# Localisation length of a Mott insulator

## Model

Take a ring of $L$ hydrogen-like donors in a semiconductor at zero temperature, with $L$ even, one orbital per site and $L$ electrons (half filling). Electrons hop with amplitude $t>0$, and a doubly occupied site costs $U>0$. A magnetic flux $\hbar\Phi/e$ threads the ring:

$$H=-t\sum_{j,\sigma}\left(e^{i\Phi/L}c^\dagger_{j+1,\sigma}c_{j\sigma}+\text{h.c.}\right)+U\sum_j n_{j\uparrow}n_{j\downarrow}.$$

The charge stiffness $D_L=(L/2)E''(0)$ measures how the ground-state energy $E(\Phi)$ responds to flux. Lengths are in donor spacings.

## General statement

For $L\to\infty$ at fixed $U$, the Bethe-ansatz result of Stafford and Millis is

$$D_L\propto(-1)^{L/2+1}\sqrt L\,e^{-L/\xi},\qquad \frac1\xi=\frac{4t}{U}\int_1^\infty\frac{\ln\left(y+\sqrt{y^2-1}\right)}{\cosh by}\,dy,$$

with $b=2\pi t/U$ and localisation length $\xi$. The Lieb–Wu gap, the energy to add an electron plus that to remove one, is

$$\Delta=\frac{16t^2}{U}\int_1^\infty\frac{\sqrt{y^2-1}}{\sinh by}\,dy.$$

For $U\ll t$ both denominators become $e^{by}/2$, giving modified Bessel functions: $1/\xi\simeq(4/\pi)K_0(b)$ and $\Delta\simeq(16t/\pi)K_1(b)$. Since $K_1/K_0\to1$, $\xi\simeq4t/\Delta$.

For $U\gg t$, substituting $x=by$ gives

$$\frac1\xi\simeq\frac2\pi\int_0^\infty\frac{\ln(xU/\pi t)}{\cosh x}\,dx=\ln\frac{U}{at},$$

where $a=\Gamma(1/4)^4/4\pi^2$ = 4.38.

Extracting a decay length takes two ring sizes; the smallest are two and four.

## Two sites

The two bonds add to a hopping $2t\cos(\Phi/2)$. The singlet with one electron per site couples to the symmetric doubly occupied state with strength $4t\cos(\Phi/2)$, so

$$E=\frac U2-\sqrt{\frac{U^2}{4}+16t^2\cos^2\frac\Phi2},\qquad D_2=\frac{8t^2}{\sqrt{U^2+64t^2}}.$$

## Four sites

The ground state combines six singlets of total momentum $\pi$, labelled by site occupations up to translation. With suitable basis signs, states $|2,0,1,1\rangle$ (upper signs) and $|2,1,1,0\rangle$ (lower signs), both of energy $U$, couple to the other four:

| State | Energy | Coupling |
|---|---|---|
| $\lvert1,1,1,1\rangle$ | $0$ | $\sqrt6\,t\,e^{\pm i\Phi/4}$ |
| $\lvert2,2,0,0\rangle$ | $2U$ | $\sqrt2\,t\,e^{\pm i\Phi/4}$ |
| $\lvert2,1,0,1\rangle$ | $U$ | $\pm2t\,e^{\mp i\Phi/4}$ |
| $\lvert2,0,2,0\rangle$ | $2U$ | $\pm2t\,e^{\mp i\Phi/4}$ |

With $w=E-U$ and $g=8t^2(2w-U)$, the secular equation is

$$\left[w(w^2-U^2)-g\right]\left[w^2(w-U)-g\right]=g^2\sin^2\frac\Phi2.$$

At $\Phi=0$ the lowest root belongs to the first bracket:

$$w=-2r\cos\left(\frac13\arccos\frac{4t^2U}{r^3}\right),\qquad r=\sqrt{\frac{U^2+16t^2}{3}}.$$

There the second bracket equals $-Uw(w-U)$, and expanding to order $\Phi^2$ gives

$$D_4=-\frac{w(w-U)(w+U)^2}{U(3w^2-U^2-16t^2)}.$$

## Comparison

Imposing the general form on these two rings defines the estimate

$$\frac1{\xi_{24}}=\frac12\ln\frac{\sqrt2\,D_2}{|D_4|}.$$

For $U\gg t$, $w\simeq-U-12t^2/U$, so $D_2\simeq8t^2/U$ and $D_4\simeq-144t^4/U^3$. Hence

$$\frac1{\xi_{24}}\simeq\ln\frac{U}{a_{24}t},\qquad a_{24}=3\cdot2^{1/4}.$$

The small rings reproduce the alternating sign and the logarithm, with 3.57 in place of 4.38.

| $U/t$ | $D_2/t$ | $D_4/t$ | $1/\xi_{24}$ | $1/\xi$ |
|---|---|---|---|---|
| 2 | 0.970 | −2.64 | −0.327 | 0.0376 |
| 8 | 0.707 | −0.195 | 0.818 | 0.707 |
| 32 | 0.243 | −0.00427 | 2.19 | 2.00 |

In the first row the estimate is negative. Both rings are shorter than $\xi$ = 26.6 spacings, so the large-$L$ premise is not met.

Over what range of $U/t$ can the two small rings stand in for a long one? The plot compares $1/\xi_{24}$ with the Bethe-ansatz $1/\xi$ and its two limiting forms. At small $U/t$ the estimate turns negative while $1/\xi$ tends to zero from above; at large $U/t$ the two rise with the same logarithmic slope, the estimate lying higher by an amount that approaches $\ln(a/a_{24})$ = 0.20.

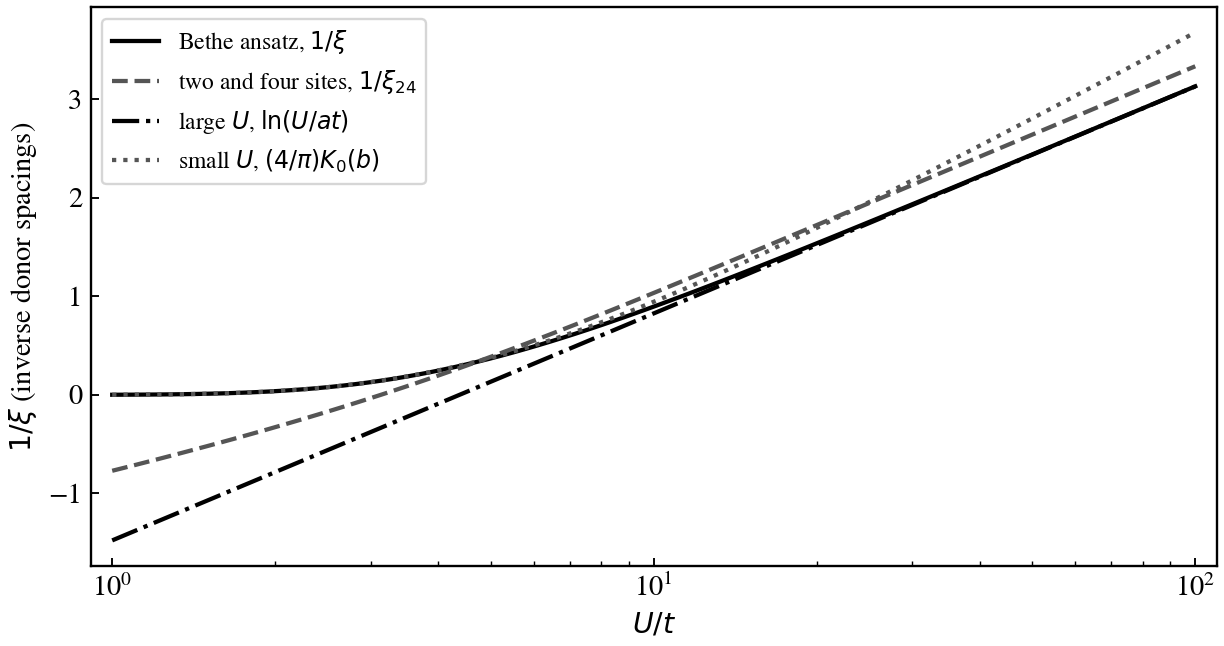

For a model donor ring, assume $t$ = 1 meV, $U$ = 8 meV and a spacing of 10 nm. The localisation length is then 14.1 nm. By the asymptotic law, enlarging the ring from 6 to 30 donors multiplies the stiffness by 9.5 × 10⁻⁸.